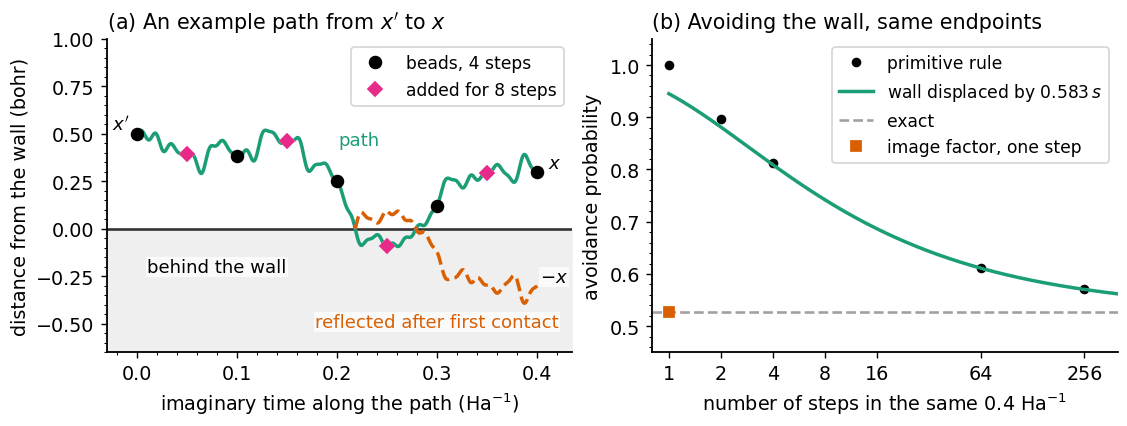

The last two black dots in (b) bother me. From 64 to 256 steps I pay four times the work, and the height above the dashed line only halves. For a smooth potential the primitive splitting would do far better than that. Here the potential is a hard wall, and the rule is bare rejection: keep the free-particle weight if every bead is on the allowed side, discard it otherwise.

Panel (a) shows what gets through. The sketched path passes the four-step test, since all its black beads are above zero. With eight steps it is thrown out, and a single diamond does it. A shallower or briefer dip could have slipped between those beads too.

So the rule tolerates short visits behind the wall. Guess: to the particle, this looks like a wall set back by some distance $\delta$. How should $\delta$ depend on the step? Two candidates:

- proportional to the step length $\epsilon$, like an ordinary first-order error;
- proportional to $s=\sqrt{\epsilon/m}$, the free spread in one step (atomic units, $m=1$).

The dots can decide. For one flat wall, the exact probability that a free path from $x'$ to $x$ in total imaginary time $T$ avoids it is $1-e^{-2xx'/T}$. Move the wall back by $\delta$, put in $x=0.3$, $x'=0.5$ bohr and $T=0.4\ \mathrm{Ha}^{-1}$, and solve for the shift that reproduces a given probability $P$:

$$
\delta=-0.4+\sqrt{0.01-0.2\ln(1-P)} .
$$

At 64 steps I read $P\approx0.61$, which gives $\delta\approx0.045$ bohr. The dot at 4 steps, read off and treated the same way, gives about 0.185 bohr. The step has shrunk by 16 and the shift by 4.1. That is the square root; a shift linear in $\epsilon$ would have dropped sixteenfold.

Now the prefactor. With $s=0.316$ bohr at 4 steps and 0.079 bohr at 64, $\delta/s$ comes out as 0.585 and 0.57. The second is the softer number: an error of 0.005 in reading $P$ moves it by almost 0.04. Both fit the analytic coefficient for a state that varies slowly over $s$, $-\zeta(1/2)/\sqrt{2\pi}=0.583$, which is the one used for the teal curve. The same constant corrects the price of a barrier option whose barrier is checked only at discrete times. Same problem: a random walk inspected too rarely.

The left end of (b) shows where this picture gives out. At one step there is no intermediate bead to reject, so the primitive probability is 1, and no finite $\delta$ can produce that. At two steps the dot is still visibly off the curve. By four it has joined it, although $s$ is then already as large as the distance of the nearer endpoint from the wall. The slow-variation argument doesn't promise agreement that early, so I'll count it as a bonus.

What would it cost to push the excess in $P$ down to 0.01 by brute force? For small $\delta$,

$$
\Delta P\approx e^{-0.75}\,\frac{2(x+x')}{T}\,\delta
=0.472\times4\times0.583\,s\approx1.10\,s .
$$

So $s\approx0.0091$ bohr, and $n=T/s^2\approx4800$ steps, far off the right edge of the plot. Another factor of ten in accuracy would cost another factor of a hundred in steps.

The orange square gets there in one. The dashed path in (a) shows how: after first contact with the wall, reflect everything that follows. The free weight doesn't change, and the path now ends at $-x$. Conversely, every path from $x'$ to $-x$ must cross the wall, and reflecting it back after first contact gives a touching path to $x$. The touching fraction is therefore a ratio of two free Gaussians, one spanning $x+x'=0.8$ bohr and the other $x'-x=0.2$ bohr:

$$
\exp\left[-\frac{0.8^2-0.2^2}{2\times0.4}\right]=e^{-0.75}=0.472 .
$$

Subtract from 1 and compare with the height of the square. No bead has to catch the path in the act; the factor already counts all the crossings between the endpoints.

For the code: keep rejecting beads behind the wall, and multiply each link by $1-e^{-2mx_ix_{i+1}/\epsilon}$, where $x_i$ and $x_{i+1}$ are the wall distances of its two beads. For this single flat wall each link is then exact, and exact links compose to an exact whole, so the step number drops out of the answer. In the energy estimator the factor has to be differentiated too, because it contains $\epsilon$.

Two things would bring the step back as a setting. With a second wall, a product of two such factors is only approximate, and it fails once $s$ becomes comparable with the gap. With a smooth potential added, its own splitting error remains. So choose $\epsilon$ by those, and stop spending beads on guarding the wall.